\section{The white-disturbance assumption in the steady error variance}

A package thermistor tracks a slow heat spreader. Let $T$ be the deviation from the predicted temperature, with
\begin{equation}
\dot T=-aT+w,\qquad y=T+n,\qquad a=1/\tau .
\end{equation}
The disturbance $w$ and sensor noise $n$ are independent, stationary, Gaussian and of zero mean, and $\langle n(t)n(t')\rangle=N\delta(t-t')$. The assumption examined is $\langle w(t)w(t')\rangle=Q\delta(t-t')$.

\subsection*{Where whiteness enters}

The filter $\dot{\hat T}=-a\hat T+K(y-\hat T)$ has error $e=T-\hat T$, which obeys $\dot e=-(a+K)e+w-Kn$. Its steady variance therefore satisfies
\begin{equation}
2(a+K)\langle e^2\rangle=2\langle ew\rangle+K^2N,\qquad
\langle ew\rangle=\int_0^\infty e^{-(a+K)s}\langle w(s)w(0)\rangle\,ds .
\label{eq:balance}
\end{equation}
Whiteness enters through $\langle ew\rangle=Q/2$, half the area of the symmetric delta function. Minimising $\langle e^2\rangle$ over $K$ then gives $K^2+2aK=Q/N$, so that
\begin{equation}
K_0=\lambda-a,\qquad P_0=NK_0=N(\lambda-a),\qquad \lambda=\sqrt{a^2+Q/N}.
\end{equation}
As $N\to\infty$ at fixed $Q$ and $\tau$, $P_0\to Q\tau/2$.

\subsection*{Correction for a finite correlation time}

Now let power fluctuations persist for a time $\theta$, with the integrated correlation $Q$ unchanged:
\begin{equation}
\langle w(t)w(t')\rangle=\frac{Q}{2\theta}e^{-|t-t'|/\theta},\qquad
\theta\dot w=-w+\xi ,
\end{equation}
where $\xi$ is white with intensity $Q$. The optimal filter estimates both $T$ and $w$. Write $P$, $c$ and $r$ for its error variance of $T$, error covariance and error variance of $w$. The steady Riccati equations are
\begin{align}
0&=-2aP+2c-P^2/N,\\
0&=-(a+1/\theta)c+r-Pc/N,\\
0&=-2r/\theta+Q/\theta^2-c^2/N .
\end{align}
With $G=a+P/N$, the first two give $c=N(G^2-a^2)/2$ and $r=(G+1/\theta)c$. The third becomes a perfect square,
\begin{equation}
\left[G+\tfrac{\theta}{2}(G^2-a^2)\right]^2=\lambda^2 .
\end{equation}
Since $P\ge0$ implies $G\ge a$, the bracket equals $+\lambda$, and
\begin{equation}
P=N\left[\frac{\sqrt{1+2\lambda\theta+a^2\theta^2}-1}{\theta}-a\right]
=P_0-\frac{Q\theta}{2}+O(\theta^2).
\label{eq:P}
\end{equation}
The first correction relative to $P_0$ is $-(\lambda+a)\theta/2$.

If the original filter with gain $K_0$ is retained, \eqref{eq:balance} gives $\langle ew\rangle=Q/[2(1+\lambda\theta)]$ and
\begin{equation}
\langle e^2\rangle=P_0-\frac{Q\theta}{2(1+\lambda\theta)} .
\end{equation}
Expanded in $\theta$, this and \eqref{eq:P} share the terms $P_0-Q\theta/2+Q\lambda\theta^2/2$ and differ at third order: redesigning the filter lowers the variance by $Q^2\theta^3/(8N)+O(\theta^4)$. The retained filter reports $P_0$, which overstates its actual variance.

\subsection*{Size for the heat spreader}

Take a model spreader with assumed values $\tau=50$~s, $Q=0.2$~K$^2$/s, $N=1$~K$^2$\,s and $\theta=0.5$~s. The white-disturbance formula gives $P_0=0.428$~K$^2$. The first correction lowers this by 0.0500~K$^2$, or 11.7\%. The full expression \eqref{eq:P} gives a reduction of 0.0412~K$^2$; the retained filter achieves 0.0409~K$^2$.

The first correction is compared with the full variances of the retained and redesigned filters as $\theta$ varies, with $\tau=50$~s, $Q=0.2$~K$^2$/s and $N=1$~K$^2$\,s held fixed. Both filters stay below the white-disturbance value $P_0$, but the straight line of the first correction falls increasingly far beneath them. The gap between the two filters remains much smaller, though it widens with $\theta$.

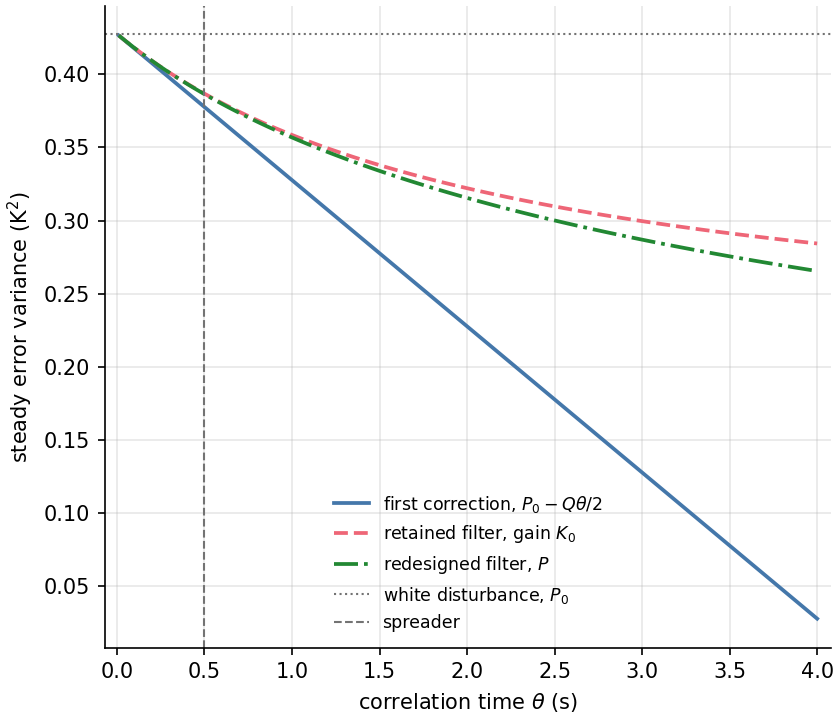

